# Coupled Newton–Schulz iteration for the Löwdin inverse square root

## Problem and conventions

Let $S$ be the $L\times L$ overlap matrix of a linearly independent basis. It is Hermitian and positive definite, with condition number $\kappa=s_{\max}/s_{\min}$, the ratio of its extreme eigenvalues. Choose $\lambda$ with $0<\lambda s_{\max}<3$ and put $A=\lambda S$, with eigenvalues $a_i$ and orthonormal eigenvectors $v_i$. Let $Q=A^{1/2}$ be the positive definite root, so that the Löwdin matrix is $S^{-1/2}=\sqrt\lambda\,Q^{-1}$.

Norms are spectral norms, and a prime marks the value after one step. An iteration is called *stable* if the powers of its linearisation about the solution stay bounded.

Derive the iteration

$$Y_0=A,\quad Z_0=I,\qquad T_n=\tfrac12(3I-Z_nY_n),\quad Y_{n+1}=Y_nT_n,\quad Z_{n+1}=T_nZ_n \tag{1}$$

and prove the following.

**(a)** $Y_n\to Q$ and $Z_n\to Q^{-1}$, and the eigenvalues of $Z_nY_n$ follow $x'=f(x)=x(3-x)^2/4$.

**(b)** For $\lambda=1/s_{\max}$ and $\kappa>2$, the first index $N$ at which all these eigenvalues reach $1/2$ is $\ln\kappa/\ln(9/4)+O(1)$. Convergence is quadratic thereafter.

**(c)** Iteration (1) is stable for every $\kappa$, whereas the simplified Newton iteration

$$Z'=\tfrac12(3I-ZAZ)\,Z \tag{2}$$

amplifies errors for $\kappa>9$. Equation (2) is Newton's step for the scalar equation $z^{-2}=a$, written with matrices in the order shown. It is also (1) with $Y$ reset to $AZ$ before each step.

## Route 1: the sign of a block matrix

**Step 1. Embedding.** Define

$$B=\begin{pmatrix}0&A\\ I&0\end{pmatrix},\qquad \Sigma=\begin{pmatrix}0&Q\\ Q^{-1}&0\end{pmatrix}.$$

The $2L$ column vectors $(\pm\sqrt{a_i}\,v_i,\;v_i)$ form a basis. They are eigenvectors of $B$ with eigenvalues $\pm\sqrt{a_i}$ and of $\Sigma$ with eigenvalues $\pm1$. Hence $\Sigma=\operatorname{sign}B$, and the wanted inverse root is its lower left block.

**Step 2. Scalar iteration for the sign.** Newton's method for $t^{-2}-1=0$ gives $t'=g(t)=t(3-t^2)/2$, for which

$$1-g(t)=\tfrac12(1-t)^2(2+t),\qquad g(t)-t=\tfrac12t(1-t^2).$$

The first identity, with $g>0$ on $(0,\sqrt3)$, shows that $g$ maps this interval into $(0,1]$. By the second, the iterates there do not decrease, so they converge to the fixed point $1$. Since $g$ is odd, they tend to $\operatorname{sign}t$ for $0<|t|<\sqrt3$.

Because $0<a_i<3$, every eigenvalue of $B$ lies in this range. A polynomial in $B$ keeps its eigenvectors, so

$$X_0=B,\qquad X_{n+1}=\tfrac12X_n(3I-X_n^2)\ \longrightarrow\ \Sigma .$$

**Step 3. Blocks.** If $X$ has upper right block $Y$, lower left block $Z$ and zero diagonal blocks, then $X^2=\operatorname{diag}(YZ,ZY)$ and

$$X'=\frac12\begin{pmatrix}0&Y(3I-ZY)\\ Z(3I-YZ)&0\end{pmatrix}=\begin{pmatrix}0&YT\\ TZ&0\end{pmatrix},$$

where $Z(YZ)=(ZY)Z$ was used. This is (1), and $X_n\to\Sigma$ gives both limits. The eigenvalues of $ZY$ are $x=t^2$, so $x'=g(t)^2=x(3-x)^2/4$. This proves (a).

**Step 4. Number of steps.** On $[0,1]$ we have $df/dx=3(1-x)(3-x)/4\ge0$. The smallest eigenvalue, starting at $x_0=1/\kappa$, therefore remains the smallest. Taking logarithms of $x_{n+1}=\tfrac94x_n(1-x_n/3)^2$ and summing gives

$$\ln(\kappa x_N)=N\ln\tfrac94-C,\qquad C=-2\sum_{n<N}\ln(1-x_n/3)\ge0 .$$

For $n<N$ we have $x_n<1/2$, so $x_{n+1}/x_n>25/16$, and a geometric series bounds $\sum_{n<N}x_n$ by $25/18$. The inequality $-\ln(1-y)\le y/(1-y)$ bounds each term of $C$ by $4x_n/5$, whence $C\le10/9$. With $1/2\le x_N\le1$,

$$\frac{\ln(\kappa/2)}{\ln(9/4)}\le N\le\frac{\ln\kappa+10/9}{\ln(9/4)} . \tag{3}$$

Furthermore $1-f(x)=(1-x)^2(4-x)/4\le(1-x)^2$, so $m$ more steps leave $1-x\le2^{-2^m}$. A tolerance $\|I-Z_nY_n\|\le\varepsilon<1/2$ is thus first met at

$$n_\varepsilon\le N+\lceil\log_2\log_2(1/\varepsilon)\rceil . \tag{4}$$

This proves (b).

**Step 5. Stability.** Put $X=\Sigma+\Delta$. Since $\Sigma^2=I$, to first order $X^3=\Sigma+2\Delta+\Sigma\Delta\Sigma$, and

$$\Delta'=P\Delta=\tfrac12(\Delta-\Sigma\Delta\Sigma).$$

Applying $P$ twice gives $\tfrac14(2\Delta-2\Sigma\Delta\Sigma)=P\Delta$. All powers of $P$ equal $P$, so (1) is stable.

Let $E_Y$ and $E_Z$ be the errors of the two blocks. The lower left block of $P\Delta$ is $\tfrac12(E_Z-Q^{-1}E_YQ^{-1})$. Iteration (2) imposes $E_Y=AE_Z$ at every step, which gives $E_Z'=\tfrac12(E_Z-QE_ZQ^{-1})$. In the eigenbasis of $A$,

$$(E_Z')_{ij}=\gamma_{ij}(E_Z)_{ij},\qquad \gamma_{ij}=\tfrac12\left(1-\sqrt{a_i/a_j}\right). \tag{5}$$

Every multiplier is below $1/2$. The lowest, $(1-\sqrt\kappa)/2$, is below $-1$ if and only if $\kappa>9$. This proves (c).

## Route 2: successive orthonormalisation

**Step 1. Designing the step.** The basis scaled by $\sqrt\lambda$ has overlap $M_0=A$. Mixing a basis with a Hermitian matrix $T$ changes its overlap from $M$ to $TMT$. Define the residual $R=I-M$ and try $T=pI+qR$ with real $p>0$ and $q$:

$$TMT=p^2I+(2pq-p^2)R+O(R^2).$$

The new residual is of second order if $p=1$ and $q=1/2$. Then $T=I+R/2=(3I-M)/2$, and multiplying out gives

$$M'=\tfrac14M(3I-M)^2,\qquad R'=\tfrac14R^2(3I+R). \tag{6}$$

The first equation is the eigenvalue map $f$.

**Step 2. Factorising the overlap.** Write $M_0=Z_0Y_0$ with $Z_0=I$ and $Y_0=A$. If $M=ZY$, then $TMT=(TZ)(YT)$. Assigning the left factor to $Z$ and the right factor to $Y$ yields (1).

**Step 3. Convergence of the residual.** Inequalities between Hermitian matrices refer to definiteness. From $0<A<3I$ and (6) follow $M_1>0$ and $R_1\ge0$, that is, $0\le R_1<I$. Equation (6) preserves this property, and while it holds, $\rho=\|R\|$ obeys

$$\rho'=\tfrac14\rho^2(3+\rho)\le\rho^2 . \tag{7}$$

Hence $M_n\to I$.

**Step 4. Identifying the limit.** All iterates are real polynomials in $A$, so they are Hermitian and commute. Consequently $Y_n=AZ_n$ and $M_n=(QZ_n)^2$. Each $T_n$ is positive definite because $M_n<3I$, and so is the commuting product $QZ_n=QT_{n-1}\cdots T_0$. The positive definite square root is unique, so

$$Z_n=Q^{-1}M_n^{1/2}\to Q^{-1},\qquad Y_n=QM_n^{1/2}\to Q .$$

This proves (a).

**Step 5. Number of steps.** For $\lambda=1/s_{\max}$, (7) holds from $\rho_0=1-1/\kappa$ onwards. It implies

$$1-\rho'=\tfrac14(1-\rho)(2+\rho)^2\le\tfrac94(1-\rho),$$

so reaching $\rho\le1/2$ requires $(9/4)^N\ge\kappa/2$. For an upper bound introduce $w=(1-\rho)/\rho$, which satisfies

$$\frac{w'}{w}=\frac{(2+\rho)^2}{\rho(3+\rho)}=\frac94+\frac{(1-\rho)(16+5\rho)}{4\rho(3+\rho)}\ge\frac94 .$$

Since $w_0=1/(\kappa-1)$, and $\rho\le1/2$ means $w\ge1$,

$$\frac{\ln(\kappa/2)}{\ln(9/4)}\le N\le\left\lceil\frac{\ln(\kappa-1)}{\ln(9/4)}\right\rceil . \tag{8}$$

Repeated squaring in (7) then gives (4). This proves (b).

**Step 6. Stability.** Put $Y=Q+E_Y$ and $Z=Q^{-1}+E_Z$ with arbitrary small errors. To first order $ZY=I+D$, where $D=Q^{-1}E_Y+E_ZQ$. Then $T=I-D/2$ and

$$E_Y'=E_Y-\tfrac12QD,\qquad E_Z'=E_Z-\tfrac12DQ^{-1},\qquad D'=D-\tfrac12D-\tfrac12D=0 .$$

After one step $T=I$ to first order and the errors stop changing, so (1) is stable.

For (2), take $Z=Q^{-1}+\eta\,v_iv_j^\dagger$ with $i\ne j$. Products containing $v_iv_j^\dagger$ twice vanish by orthogonality, so for any size of $\eta$

$$ZAZZ=Q^{-1}+\eta\left(2+\sqrt{a_i/a_j}\right)v_iv_j^\dagger,\qquad \eta'=\tfrac12\left(1-\sqrt{a_i/a_j}\right)\eta .$$

With $a_i/a_j=\kappa>9$, the error alternates in sign and grows geometrically. This proves (c).

## Numerical check on a model oxide

Take a model rock-salt oxide of the MgO type with a double-zeta basis of two normalised $s$ Gaussians $\propto e^{-\alpha r^2/d^2}$ per atom, where $d$ is the nearest-neighbour distance. The assumed exponents are 2.0 and 6.0 on the cation, and 3.0 and 10.0 on the anion. All numbers below belong to this model.

The sites are $d(m_1,m_2,m_3)$, with cations where the sum of the integers is even. Two Gaussians with exponents $\alpha,\beta$ at distance $r$ have overlap $c_{\alpha\beta}e^{-\mu r^2/d^2}$, where

$$c_{\alpha\beta}=\left(\frac{2\sqrt{\alpha\beta}}{\alpha+\beta}\right)^{3/2},\qquad\mu=\frac{\alpha\beta}{\alpha+\beta}.$$

The factor $\tfrac12[1\pm(-1)^{m_1+m_2+m_3}]$ selects a sublattice. With the lattice sums cut at $|m|=8$, the $4\times4$ Bloch overlap at zero wave vector is

$$S_{\alpha\beta}=\tfrac12c_{\alpha\beta}\left(\theta_+^3\pm\theta_-^3\right),\qquad\theta_\pm=\sum_{m=-8}^{8}(\pm1)^me^{-\mu m^2},$$

with the plus sign in $S_{\alpha\beta}$ for functions on the same sublattice. Its extreme eigenvalues are 0.00444 and 5.19, giving a condition number of 1170. With $\lambda=1/s_{\max}$:

| $n$ | Lowest eigenvalue of $Z_nY_n$ from (1) | Iterate of $f$ | Bound $(9/4)^n/\kappa$ |
|---|---|---|---|
| 2 | 0.00432 | 0.00432 | 0.00433 |
| 4 | 0.0217 | 0.0217 | 0.0219 |
| 6 | 0.105 | 0.105 | 0.111 |
| 8 | 0.424 | 0.424 | 0.562 |
| 10 | 0.928 | 0.928 | 2.84 |

The count is $N$ = 9, against the estimate $\ln\kappa/\ln(9/4)$ = 8.7. The common lower bound is 7.9, and the upper bounds (3) and (8) are 10.1 and 9. A tolerance of 10⁻⁸ is met after 13 steps, where (4) allows 14. Iteration (2) would multiply the worst error component by −16.6 per step.

Step 4 of Route 1 divides the iteration into two stages, which the figure shows through the lowest eigenvalue $x_n$ of $Z_nY_n$, iterated with $f$, and the residual $\|I-Z_nY_n\|=1-x_n$, for $\kappa$ = 1170 and $\lambda=1/s_{\max}$. At first $x_n$ closely follows the bound $(9/4)^n/\kappa$ and the residual stays of order one. Once $x_n$ has passed $1/2$ at $N$ = 9, the residual falls quadratically and is below the tolerance after 4 more steps.

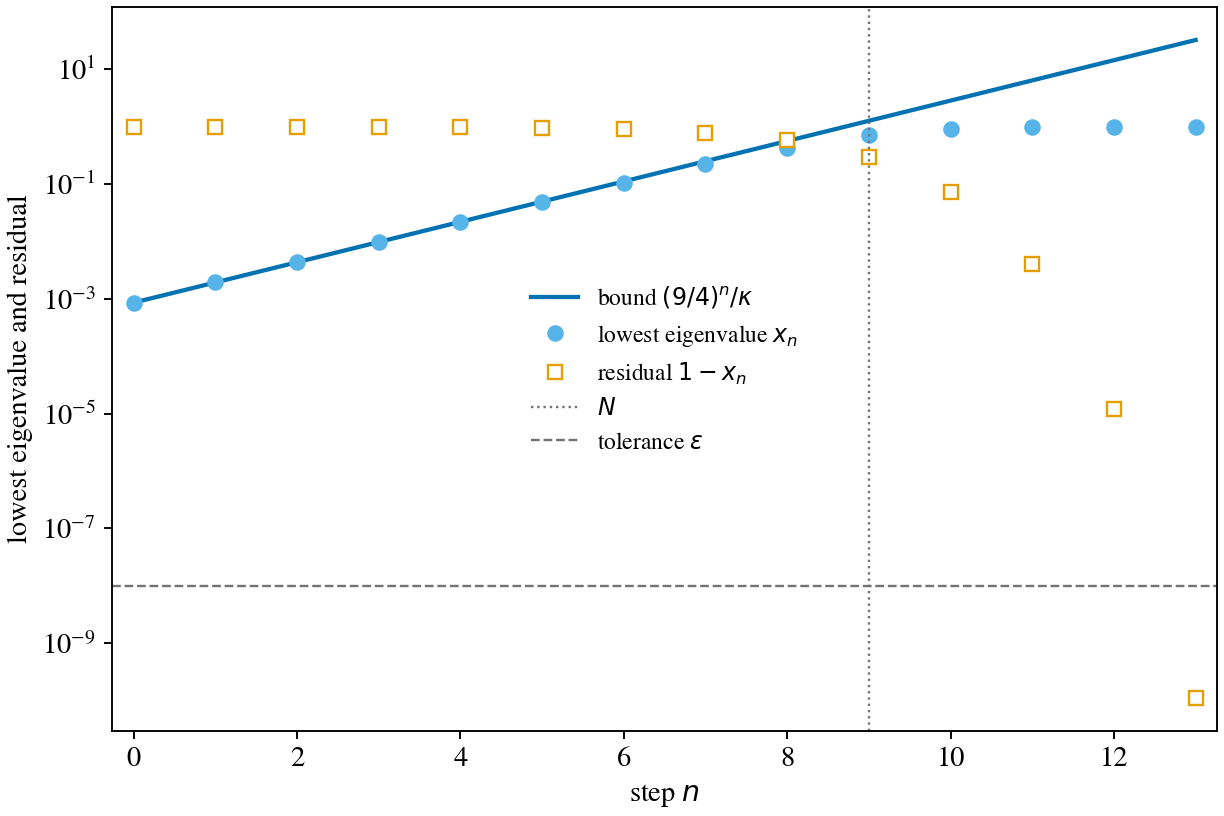

## What each route assumes

**Route 1** needs $A$ to be diagonalisable with eigenvalues in $(0,3)$. Hermiticity enters when the eigenvalues of $I-ZY$ are read as a norm in (4). The order of the factors in (1) comes from block multiplication, and the positive root is selected by the sign function.

**Route 2** needs neither the doubled matrix nor the sign function, but it uses Hermiticity throughout, for the matrix inequalities and norms. It assumes a correction $T$ linear in the residual. The Löwdin root is selected by the positivity of every $T_n$.

**Both routes** rest on these further premises:

- **Scaling.** The condition $\lambda s_{\max}<3$ cannot be dropped. An eigenvalue $a=3$ gives $z_1=0$ for good. An eigenvalue $a=4$ gives $z_1y_1=1$ with $z_1=-1/2$, the wrong root despite a zero residual.
- **Arithmetic.** Parts (a) and (b) assume no rounding or truncation. The stability of (1) is a first-order statement at the solution: the error $P\Delta$ does not grow, but it is not removed.
- **Ordering.** The threshold $9$ belongs to the order of factors in (2). For $Z'=(3Z-Z^3A)/2$, the perturbation of Step 6 has the multiplier $(2-u-u^2)/2$ with $u=\sqrt{a_j/a_i}$. Errors then grow once $\kappa$ exceeds $(9-\sqrt{17})/2$ = 2.44.
- **Cost.** Neither derivation uses sparsity. If $Y_n$, $Z_n$ and $T_n$ have at most $b$ nonzero entries per row, the three products of a step take at most $3Lb^2$ multiplications. For $\lambda=1/s_{\max}$ and a fixed tolerance, the total cost is linear in $L$ under the added premise that $b$ and $\kappa$ stay bounded as $L$ grows.